## Appendix: Limits and scaling of the time-temperature equivalence of recovery

### Premises and dimensionless groups

A transistor is stressed at 300 K. The stress bias is held until the recovery temperature $T$ is reached, and at $t=0$, when the bias is removed, the charge state of the defects is the same for every $T$. Each charged defect then emits its charge with the mean time

$$\tau(E)=\tau_0\,e^{E/kT},\tag{A1}$$

where the prefactor $\tau_0$ is common to all defects, the barriers $E\ge 0$ do not depend on temperature, and recapture is excluded. The probability that a defect is still charged after time $t$ is

$$P=\exp\!\left[-\frac{t}{\tau_0}e^{-E/kT}\right]=\exp\!\left[-e^{-(E-E^*)/kT}\right],\qquad E^*=kT\ln\frac{t}{\tau_0}.\tag{A2}$$

At $E=E^*$ this probability is $1/e$. For $kT\to0$ at fixed $E^*$, $P$ becomes a step: defects below $E^*$ are empty and those above it are charged. In this sharp-front limit, two recoveries empty the same defects when their $E^*$ agree:

$$T_1\ln\frac{t_1}{\tau_0}=T_2\ln\frac{t_2}{\tau_0},\qquad t_2=\tau_0\left(\frac{t_1}{\tau_0}\right)^{T_1/T_2}.\tag{A3}$$

The five quantities $t_1,t_2,\tau_0,T_1,T_2$ form three dimensionless groups, $\theta_1=t_1/\tau_0$, $\theta_2=t_2/\tau_0$ and $r=T_1/T_2$. With $L_i=\ln\theta_i$, equation (A3) reads $L_2=rL_1$.

To find the corrections at finite $kT$, take a flat density of initially charged defects between $E=0$ and $E=E_m$. This adds the group $x=E_m/kT$. With $s=\theta e^{-E/kT}$, the expected emptied fraction is

$$F=\frac1{E_m}\int_0^{E_m}(1-P)\,dE=\frac1x\left[\mathrm{Ein}(\theta)-\mathrm{Ein}(\theta e^{-x})\right],\tag{A4}$$

$$\mathrm{Ein}(z)=\int_0^z\frac{1-e^{-s}}{s}\,ds=\ln z+\gamma+E_1(z),\qquad E_1(z)=\int_z^\infty\frac{e^{-s}}{s}\,ds,$$

where $\gamma$ is Euler's constant.

### Regimes of recovery time

**Short times, $\theta\ll1$.** Expanding the integrand gives $\mathrm{Ein}(z)=z-z^2/4+\dots$, so that

$$F=\frac1x\left[\theta(1-e^{-x})-\frac{\theta^2}{4}(1-e^{-2x})+\dots\right].$$

Recovery starts linearly in time. Here $E^*<0$, and no barrier of the band has survival probability $1/e$.

**Intermediate times, $1\ll\theta\ll e^{x}$.** The two ends of the band contribute $E_1(\theta)$ and $-\theta e^{-x}$ to leading order:

$$F=\frac1x\left[\ln\theta+\gamma+E_1(\theta)-\theta e^{-x}+\dots\right].\tag{A5}$$

The front advances logarithmically. Its finite width adds $\gamma kT$ to the emptied energy range.

**Long times, $z=\theta e^{-x}\gg1$.** The identity for $\mathrm{Ein}$ turns (A4) into $1-F=[E_1(z)-E_1(\theta)]/x$. Integration by parts gives $E_1(z)=(e^{-z}/z)(1-1/z+\dots)$. For $x\gg1$ the term $E_1(\theta)$ drops out, and

$$1-F=\frac{e^{-z}}{xz}\left(1-\frac1z+\dots\right).$$

The first crossover lies at $t\sim\tau_0$. The second is where the logarithmic line $(\ln\theta+\gamma)/x$ reaches one:

$$t_{\rm sat}=e^{-\gamma}\tau_0\,e^{E_m/kT}.\tag{A6}$$

### Correction for the finite front width

Let both recoveries lie in the intermediate regime. Equal emptied fractions require $T_1(L_1+\gamma)=T_2(L_2+\gamma)$, hence

$$t_2^{\rm count}=\tau_0\,\theta_1^{\,r}\,e^{\gamma(r-1)}.\tag{A7}$$

The factor $e^{\gamma(r-1)}$ corrects (A3) when the number of emptied defects is to be matched. In the logarithm, $\ln(t_2/t_1)=(r-1)L_1$ becomes $(r-1)(L_1+\gamma)$, a relative change of $\gamma/L_1$.

Equal numbers do not imply equal sets. At common $E^*$ the two survival curves cross at $E^*$. For one curve, the area of $1-P$ above $E^*$ is $kT\,\mathrm{Ein}(1)$, and the area of $P$ below $E^*$ is $kT\,E_1(1)$, with the band ends far away on the scale $kT$. Both areas grow in proportion to $T$, so

$$\frac1{E_m}\int|P_1-P_2|\,dE=\frac{k|T_1-T_2|}{E_m}\left[\gamma+2E_1(1)\right].\tag{A8}$$

This mismatch vanishes linearly with the temperature difference.

### Regimes of temperature ratio and prefactor

**Nearly equal temperatures.** Expanding (A3) about $r=1$ gives

$$\frac{t_2}{t_1}=1+(r-1)L_1+\tfrac12(r-1)^2L_1^2+\dots$$

The expansion parameter is $(r-1)L_1$, not $r-1$. For cooling, the crossover $(r-1)L_1=1$, where $t_2=e\,t_1$, lies at

$$T_1-T_2=\frac{T_1}{1+L_1}.\tag{A9}$$

**Strong cooling at fixed $t_2$.** The sharp-front equivalent time at $T_1$ is

$$t_1=\tau_0\,\theta_2^{T_2/T_1}=\tau_0\left[1+\frac{T_2}{T_1}L_2+\dots\right],$$

which tends to $\tau_0$ as $T_2\to0$. In that limit $E^*$ falls below $kT_1$, and the front at $T_1$ is no longer sharp on the scale of $E^*$. For $\theta_2\gg1$ and band top far above both fronts, matching $F$ requires $\mathrm{Ein}(\theta_1)=q$ with $q=(T_2/T_1)(L_2+\gamma)$. For $q\ll1$,

$$t_1^{\rm count}=\tau_0\left(q+\frac{q^2}{4}+\dots\right).\tag{A10}$$

The count-matched time therefore tends to zero. The crossover $E^*=kT_1$ lies at $T_2=T_1/L_2$. Exchanging the labels 1 and 2 gives the limit of strong heating.

**Prefactor.** At fixed $t_1$, (A3) gives $t_2\propto\tau_0^{\,1-r}$. For $r>1$, $t_2$ diverges as $\tau_0\to0$. As $\tau_0\to t_1$ from below, $t_2\to t_1$; with $\tau_0=t_1(1-\epsilon)$ the leading correction is $t_2=t_1[1+(r-1)\epsilon+\dots]$. In the reverse direction, at fixed $t_2$, $t_1\propto\tau_0^{\,1-1/r}$.

### Stress at 300 K, recovery at 77 K

The model device has an assumed prefactor $\tau_0=$ 10⁻¹³ s and an assumed flat band up to $E_m=$ 1 eV. Index 1 denotes 300 K and index 2 denotes 77 K, so $r=$ 3.90. All values below are those of this model.

| Quantity | Value |
|---|---|
| Front after 1 s at 300 K | 0.774 eV |
| Equivalent time at 77 K, (A3) | 4.46 × 10³⁷ s |
| Same, matched in number, (A7) | 2.37 × 10³⁸ s |
| Mismatch of the sets, (A8) | 1.95 % of the band |
| Front after 10⁴ s at 77 K | 0.260 eV |
| Equivalent time at 300 K, (A3) | 2.31 × 10⁻⁹ s |
| Same, matched in number, (A7) inverted | 1.50 × 10⁻⁹ s |
| Saturation time at 300 K, (A6) | 3540 s |
| Saturation time at 77 K, (A6) | 1.59 × 10⁵² s |

After 10⁴ s at 77 K, the emptied fraction is 26.4 %. The same duration at 300 K leaves 0.227 % of the defects charged.

Recovery at 300 K follows the logarithmic line between the crossovers near $\tau_0$ and $t_{\rm sat}$, while at 77 K the fraction rises more slowly and stays far from saturation. The level reached after 10⁴ s at 77 K is crossed at 300 K after only 1.50 × 10⁻⁹ s, the count-matched equivalent time. The curves show $F$ from (A4) against recovery time for $\tau_0=$ 10⁻¹³ s and $E_m=$ 1 eV, together with the line $(\ln\theta+\gamma)/x$ at 300 K.

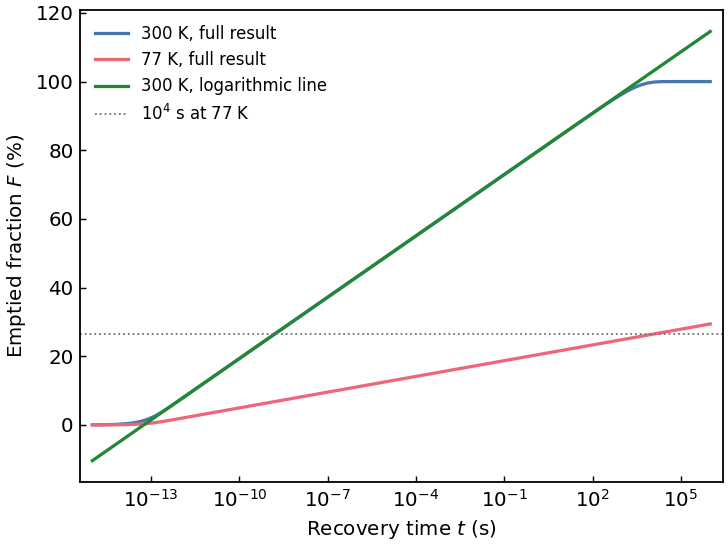

Three crossover temperatures place the setting:

- Starting from 1 s at 300 K, cooling by 9.70 K multiplies the equivalent time by $e$, by (A9).
- The lowest temperature at which 10⁴ s suffices to bring the front as far as 1 s at 300 K is $T_1L_1/\ln(t_2/\tau_0)=$ 229 K. The recovery at 77 K lies below it.
- For a recovery of 10⁴ s, the front energy equals $kT_1$ at $T_2=$ 7.66 K. The recovery at 77 K lies above it, on the side where $E^*>kT_1$.

Doubling the assumed $\tau_0$ multiplies the equivalent time at 77 K by 0.134, and the equivalent time at 300 K by 1.67.